\section*{From Wannier functions to an envelope equation}

An electron in a crystal obeys $H=H_0+U(\mathbf r)$. Here $H_0$ is periodic and $U$ varies slowly from cell to cell. Eight problems turn this Hamiltonian into an equation for a smooth envelope, and then use it to find the level that a charge in a gate oxide binds in a channel. Cover the text below each \emph{Predict} line until you have an answer.

\textbf{Conventions.} The crystal has $N$ cells with periodic boundary conditions. Lattice vectors are $\mathbf R,\mathbf R',\mathbf S$. One band $E_n(\mathbf k)$ is isolated from the others, and its Bloch states $|\psi_{\mathbf k}\rangle$ are orthonormal. Sums over $\mathbf k$ run over the $N$ allowed vectors of the first Brillouin zone. Spin is left out. The Wannier functions of the band are
\begin{equation}
|w_{\mathbf R}\rangle=\frac1{\sqrt N}\sum_{\mathbf k}e^{-i\mathbf k\cdot\mathbf R}|\psi_{\mathbf k}\rangle ,
\qquad w_{\mathbf R}(\mathbf r)=w_{\mathbf 0}(\mathbf r-\mathbf R).
\label{wannier}
\end{equation}
They are orthonormal, because the transformation from $\mathbf k$ to $\mathbf R$ is unitary.

\subsection*{Problem 1. The band as a set of hops}

Find how $H_0$ acts on a Wannier function, and recover $E_n(\mathbf k)$ from the result.

\emph{Predict: can $H_0$ carry $|w_{\mathbf R'}\rangle$ out of the band?}

\textbf{Solution.} It cannot. Each $|\psi_{\mathbf k}\rangle$ in \eqref{wannier} is an eigenstate of $H_0$, so the result is again a combination of states of the same band. Its components are
\begin{equation}
\langle w_{\mathbf R}|H_0|w_{\mathbf R'}\rangle
=\frac1N\sum_{\mathbf k}E_n(\mathbf k)\,e^{i\mathbf k\cdot(\mathbf R-\mathbf R')}
\equiv\varepsilon(\mathbf R-\mathbf R').
\label{hop}
\end{equation}
The element depends on the difference of the two sites, as translation symmetry demands. Therefore
\begin{equation}
H_0|w_{\mathbf R'}\rangle=\sum_{\mathbf R}\varepsilon(\mathbf R-\mathbf R')\,|w_{\mathbf R}\rangle .
\label{action}
\end{equation}
To invert \eqref{hop}, multiply $\varepsilon(\mathbf S)$ by $e^{-i\mathbf k\cdot\mathbf S}$ and sum over $\mathbf S$. The sum $\sum_{\mathbf S}e^{i(\mathbf k'-\mathbf k)\cdot\mathbf S}$ equals $N$ for $\mathbf k'=\mathbf k$ and vanishes for every other allowed $\mathbf k'$ in the zone. This leaves
\begin{equation}
E_n(\mathbf k)=\sum_{\mathbf S}\varepsilon(\mathbf S)\,e^{-i\mathbf k\cdot\mathbf S}.
\label{band}
\end{equation}
The band energy is a Fourier series whose coefficients are the hopping elements. Keep the minus sign in the exponent in mind, since it fixes the direction of a displacement in Problem 4.

\subsection*{Problem 2. What ``slowly varying'' buys}

Suppose that $|U(\mathbf r)-U(\mathbf r')|\le G\,|\mathbf r-\mathbf r'|$ for all points $\mathbf r$ and $\mathbf r'$, so that $G$ bounds the slope of $U$. Let the Wannier function have the finite spread $\sigma$, with $\sigma^2=\langle w_{\mathbf 0}|\,|\mathbf r|^2\,|w_{\mathbf 0}\rangle$. Show that $U$ acts on $|w_{\mathbf R}\rangle$ nearly as the number $U(\mathbf R)$, and bound the remainder.

\emph{Predict: which combination of $G$ and $\sigma$ has the dimension of an energy?}

\textbf{Solution.} Split off the value of the potential at the site:
\begin{equation}
U|w_{\mathbf R}\rangle=U(\mathbf R)|w_{\mathbf R}\rangle+|\delta_{\mathbf R}\rangle,
\qquad
|\delta_{\mathbf R}\rangle=\bigl[U(\mathbf r)-U(\mathbf R)\bigr]|w_{\mathbf R}\rangle .
\label{split}
\end{equation}
The squared norm of the remainder is
\begin{equation}
\langle\delta_{\mathbf R}|\delta_{\mathbf R}\rangle
=\int|U(\mathbf r)-U(\mathbf R)|^2\,|w_{\mathbf R}(\mathbf r)|^2\,d\mathbf r
\le G^2\sigma^2 .
\label{bound}
\end{equation}
Its norm is therefore at most $G\sigma$, the change of $U$ over a distance $\sigma$ at the slope $G$.

\emph{Predict: does this bound cover the coupling to other bands?}

It does. The vector $|\delta_{\mathbf R}\rangle$ contains every component that $U$ generates beyond $U(\mathbf R)|w_{\mathbf R}\rangle$, inside the band and outside it. For two functions of the band, \eqref{split} gives
\begin{equation}
\langle w_{\mathbf R}|U|w_{\mathbf R'}\rangle
=U(\mathbf R)\,\delta_{\mathbf R\mathbf R'}+\langle w_{\mathbf R}|\delta_{\mathbf R'}\rangle ,
\qquad
|\langle w_{\mathbf R}|\delta_{\mathbf R'}\rangle|\le G\sigma .
\label{element}
\end{equation}
The slow-potential approximation consists in dropping all the vectors $|\delta_{\mathbf R}\rangle$. The diagonal form of $U$ is thus an approximation, whereas \eqref{action} is an identity.

\subsection*{Problem 3. An equation for the amplitudes}

Write the state as $|\Psi\rangle=\sum_{\mathbf R}F(\mathbf R)|w_{\mathbf R}\rangle$, and find the equation for the amplitudes $F(\mathbf R)$ in the slow-potential approximation.

\emph{Predict: which part of $H$ links different sites, and which part is local?}

\textbf{Solution.} Hopping links sites, by \eqref{action}. The potential is local once the remainders are dropped. Together,
\begin{equation}
(H-E)|\Psi\rangle=\sum_{\mathbf R}\Bigl[\sum_{\mathbf R'}\varepsilon(\mathbf R-\mathbf R')F(\mathbf R')
+\bigl(U(\mathbf R)-E\bigr)F(\mathbf R)\Bigr]|w_{\mathbf R}\rangle
+\sum_{\mathbf R}F(\mathbf R)|\delta_{\mathbf R}\rangle .
\label{residual}
\end{equation}
Drop the last sum. The Wannier functions are linearly independent, so each bracket must vanish. With $\mathbf S=\mathbf R-\mathbf R'$ this reads
\begin{equation}
\sum_{\mathbf S}\varepsilon(\mathbf S)\,F(\mathbf R-\mathbf S)+U(\mathbf R)F(\mathbf R)=E\,F(\mathbf R).
\label{lattice}
\end{equation}
The shape of the orbital no longer appears. What remains of the crystal is the set of numbers $\varepsilon(\mathbf S)$, and by \eqref{band} these carry the same information as the band energy.

\subsection*{Problem 4. The theorem}

Extend $F(\mathbf R)$ to a smooth function $F(\mathbf r)$, and write \eqref{lattice} with a differential operator.

\emph{Predict: which operator turns $F(\mathbf r)$ into $F(\mathbf r-\mathbf S)$?}

\textbf{Solution.} A smooth extension exists. Set
\begin{equation}
F(\mathbf r)=\sum_{\mathbf k}f_{\mathbf k}\,e^{i\mathbf k\cdot\mathbf r},
\qquad
f_{\mathbf k}=\frac1N\sum_{\mathbf R}F(\mathbf R)\,e^{-i\mathbf k\cdot\mathbf R}.
\label{interp}
\end{equation}
At a lattice point this sum returns the given amplitude. It is a finite sum of plane waves, so its Taylor series converges for any displacement. Taylor's theorem then reads
\begin{equation}
F(\mathbf r-\mathbf S)=\sum_{m=0}^{\infty}\frac{(-\mathbf S\cdot\nabla)^m}{m!}F(\mathbf r)
=e^{-\mathbf S\cdot\nabla}F(\mathbf r).
\label{shift}
\end{equation}

\emph{Predict: what do you get on replacing $\mathbf k$ by $-i\nabla$ in \eqref{band}?}

The factor $e^{-i\mathbf k\cdot\mathbf S}$ becomes $e^{-\mathbf S\cdot\nabla}$, which is the displacement just found. Hence
\begin{equation}
E_n(-i\nabla)F(\mathbf r)=\sum_{\mathbf S}\varepsilon(\mathbf S)\,F(\mathbf r-\mathbf S),
\label{operator}
\end{equation}
and \eqref{lattice} becomes the Wannier--Slater equation
\begin{equation}
\bigl[E_n(-i\nabla)+U(\mathbf r)\bigr]F(\mathbf r)=E\,F(\mathbf r)
\qquad\text{at } \mathbf r=\mathbf R .
\label{theorem}
\end{equation}
The values $F(\mathbf R)$ are the Wannier amplitudes. The premises are one isolated band, Wannier functions of finite spread, and a potential slow enough for the remainders in \eqref{split} to be dropped.

\emph{Predict: must \eqref{theorem} hold between the lattice points?}

It need not, because the amplitudes live on the lattice. A function that satisfies the equation at every $\mathbf r$ satisfies it at the lattice points too, so its samples solve \eqref{lattice}. This is what allows the equation to be treated as a differential equation in space.

\subsection*{Problem 5. An s band in a two-dimensional channel}

Take a model semiconductor channel: a square lattice with one s-like Wannier orbital per site. The lattice constant $a=0.5$ nm and the nearest-neighbour hopping energy $t=0.4$ eV are assumed. The on-site element is $\varepsilon_0$, each nearest-neighbour element is $-t$, and all others are zero. From here on $\mathbf r$ lies in the plane and the lattice is infinite. Find $E(\mathbf k)$ and the effective mass at the band bottom.

\emph{Predict: does a larger $t$ make the electron lighter or heavier?}

\textbf{Solution.} The four neighbours contribute two cosines to \eqref{band}:
\begin{equation}
E(\mathbf k)=\varepsilon_0-2t\,(\cos k_xa+\cos k_ya).
\label{sband}
\end{equation}
With $t>0$ the minimum is at $\mathbf k=0$, where $E=\varepsilon_0-4t$. Expanding each cosine to second order gives
\begin{equation}
E(\mathbf k)\approx\varepsilon_0-4t+ta^2k^2,
\qquad
m^*=\frac{\hbar^2}{2ta^2}.
\label{mass}
\end{equation}
The mass follows from comparing $ta^2k^2$ with $\hbar^2k^2/2m^*$. A larger $t$ makes the electron lighter. For the model, $m^*$ is 0.381 free-electron masses. To this order \eqref{theorem} becomes
\begin{equation}
\Bigl[-\frac{\hbar^2}{2m^*}\nabla^2+U(\mathbf r)\Bigr]F(\mathbf r)=(E-\varepsilon_0+4t)\,F(\mathbf r).
\label{ema}
\end{equation}

\subsection*{Problem 6. A charge screened by a gate}

A fixed charge $+e$ sits in the oxide at height $d=2$ nm above the channel plane, and a grounded metal gate fills the space above height $g=5$ nm. Both heights are assumed, as is a relative permittivity $\epsilon_r=4$ that is uniform below the gate. Take $U$ to be the energy of a channel electron in the field of the fixed charge and of the gate charge it induces. Find $U(\rho)$, with $\rho$ the in-plane distance from the point below the charge, and check that it is slow.

\emph{Predict: where must an image charge sit to make the gate surface an equipotential?}

\textbf{Solution.} An image $-e$ at height $D=2g-d$ lies as far above the gate surface as the charge lies below it. The two potentials cancel on that surface. With $C=e^2/(4\pi\epsilon_r\epsilon_0^{\rm vac})$, where $\epsilon_0^{\rm vac}$ is the vacuum permittivity,
\begin{equation}
U(\rho)=-C\left[\frac1{\sqrt{\rho^2+d^2}}-\frac1{\sqrt{\rho^2+D^2}}\right].
\label{screened}
\end{equation}
The well is 135 meV deep at $\rho=0$.

\emph{Predict: does the potential still fall as $1/\rho$ far away?}

It falls faster, because the leading terms of the two roots cancel. The next terms give
\begin{equation}
U(\rho)\to-\frac{C(D^2-d^2)}{2\rho^3}=-\frac{2Cg(g-d)}{\rho^3}.
\label{tail}
\end{equation}
Now take the slope:
\begin{equation}
\frac{dU}{d\rho}=C\left[\frac{\rho}{(\rho^2+d^2)^{3/2}}-\frac{\rho}{(\rho^2+D^2)^{3/2}}\right].
\label{slope}
\end{equation}
Since $D>d$, the second term is smaller than the first, and the slope lies between zero and the first term. That term peaks at $\rho=d/\sqrt2$, so a valid bound is
\begin{equation}
G=\frac{2C}{3\sqrt3\,d^2}.
\label{G}
\end{equation}
With an assumed orbital spread $\sigma=0.15$ nm, the remainder bound $G\sigma$ is 5.20 meV, less than a tenth of the well depth. Raising the charge lowers $G$ as $1/d^2$. The potential is finite at every site because the charge lies outside the channel plane.

\subsection*{Problem 7. The energy of a trial envelope}

Measure energies from the band bottom. For the trial envelope
\begin{equation}
F(\rho)=\frac1{\sqrt\pi\,l}\,e^{-\rho^2/2l^2},
\qquad \int|F|^2\,d^2r=1,
\label{trial}
\end{equation}
find the expectation value $W(l)$ of $E(-i\nabla)-\varepsilon_0+4t+U$. Replace lattice sums $a^2\sum_{\mathbf R}$ by integrals. Problem 8 tests this replacement.

\emph{Predict: can you keep the full cosine band, or must you expand it?}

\textbf{Solution.} The full band is easy to keep, since by \eqref{operator} it displaces $F$ by one lattice constant. Completing the square gives the overlap of the envelope with its displaced copy:
\begin{equation}
\int F(\mathbf r)F(\mathbf r-a\hat{\mathbf x})\,d^2r=e^{-a^2/4l^2}.
\label{overlap}
\end{equation}
Four such hops, each with weight $-t$, give the band part $4t\,(1-e^{-a^2/4l^2})$.

For the potential, set $s=\rho^2/l^2$. For any height $b>0$,
\begin{equation}
\left\langle\frac1{\sqrt{\rho^2+b^2}}\right\rangle
=\int_0^\infty\frac{e^{-s}\,ds}{\sqrt{l^2s+b^2}}
=\frac{\sqrt\pi}{l}\,e^{b^2/l^2}\,{\rm erfc}\!\left(\frac bl\right).
\label{coulomb}
\end{equation}
The last step substitutes $v=s+b^2/l^2$ and then $v=u^2$. Using $b=d$ and $b=D$,
\begin{equation}
W(l)=4t\left(1-e^{-a^2/4l^2}\right)-\frac{\sqrt\pi\,C}{l}
\left[e^{d^2/l^2}{\rm erfc}\!\left(\frac dl\right)-e^{D^2/l^2}{\rm erfc}\!\left(\frac Dl\right)\right].
\label{W}
\end{equation}

\emph{Predict: how does the band part compare with that of the parabolic equation \eqref{ema}?}

For $l\gg a$ the exponential expands to give $ta^2/l^2$, the parabolic value. For every finite $l$ the full band gives less, because $1-e^{-y}<y$ for $y>0$. Physically, the cosine band lies below its parabola at nonzero wave vector.

\emph{Predict: does the gate deepen or weaken the binding?}

It weakens it. The image term in \eqref{W} is positive for every $l$, so removing the gate would lower $W$ at each width and hence lower its minimum.

\subsection*{Problem 8. The bound level, and a test on the lattice}

Minimise $W(l)$ for the model channel. Then compare with \eqref{lattice} solved site by site.

\emph{Predict: will the best width be nearer to the lattice constant $a$ or to the charge height $d$?}

\textbf{Solution.} A numerical search between $l=d/2$ and $l=3d$ gives $l=2.04$ nm, which is nearer to $d$ and is more than three lattice constants. The minimum of $W$ lies 67.9 meV below the band bottom. At this width the full band part is 23.8 meV and its parabolic value is 24.0 meV. The two differ by less than a fiftieth, so the envelope samples mainly the parabolic part of the band.

Now return to the discrete equation. Put the centre of the well on a lattice site and keep the sites $(ma,na)$ with $|m|$ and $|n|$ below 14, setting the amplitudes elsewhere to zero. States even in $x$ and $y$ suffice for an upper bound. In each direction the even basis consists of the central site state $|0\rangle$ and the pairs $(|m\rangle+|{-m}\rangle)/\sqrt2$.

\emph{Predict: what is the hopping element between the central site and the first pair?}

Two equal hops combine with the factor $1/\sqrt2$, which gives $-\sqrt2\,t$. All later pairs are linked by $-t$.

Two calculations use this basis. First, sample the trial envelope on the sites and form its energy quotient
\begin{equation}
W_{\rm lat}=\frac{\langle F|H_{\rm lat}|F\rangle}{\langle F|F\rangle},
\label{quotient}
\end{equation}
where $H_{\rm lat}$ is the operator of \eqref{lattice} measured from the band bottom. The result is 67.9 meV below the band bottom. It agrees with the minimum of \eqref{W} to better than one part in a thousand, which supports the replacement of sums by integrals.

Second, diagonalise $H_{\rm lat}$ in the same basis. The lowest eigenvalue lies 68.6 meV below the band bottom.

\emph{Predict: why must it lie no higher than the quotient \eqref{quotient}?}

The Rayleigh--Ritz principle says that no state in a given space has an energy below the lowest eigenvalue there, and the sampled trial envelope is one such state. The trial binding energy agrees with the one from diagonalisation to within a tenth.

The trial energy $W(l)$ of \eqref{W} is compared in the figure with the lowest eigenvalue of $H_{\rm lat}$, for $a=0.5$ nm, $t=0.4$ eV, $d=2$ nm, $g=5$ nm and $\epsilon_r=4$. The curve stays above the eigenvalue at every width shown and comes within 0.7 meV of it at $l=2.04$ nm. It rises more steeply towards narrow envelopes than towards wide ones.

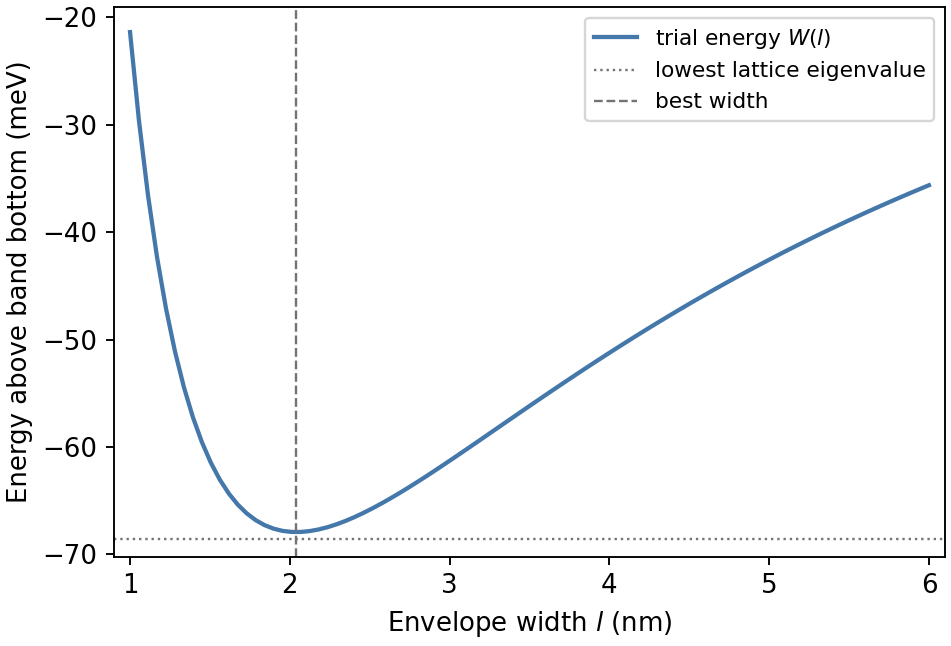

The same principle settles whether the level is bound on the infinite lattice. The state found on the finite patch is also a trial state there, so its energy is an upper bound for the infinite problem. Because $U(\mathbf R)\to0$ at large distance, Weyl's theorem leaves the continuous band in place, starting at $\varepsilon_0-4t$. An upper bound below that edge therefore proves that the model channel has a bound level.

The chain is complete. The crystal enters through $E_n(-i\nabla)$, the screened charge enters through $U(\mathbf r)$, and the envelope gives the amplitude on each s orbital.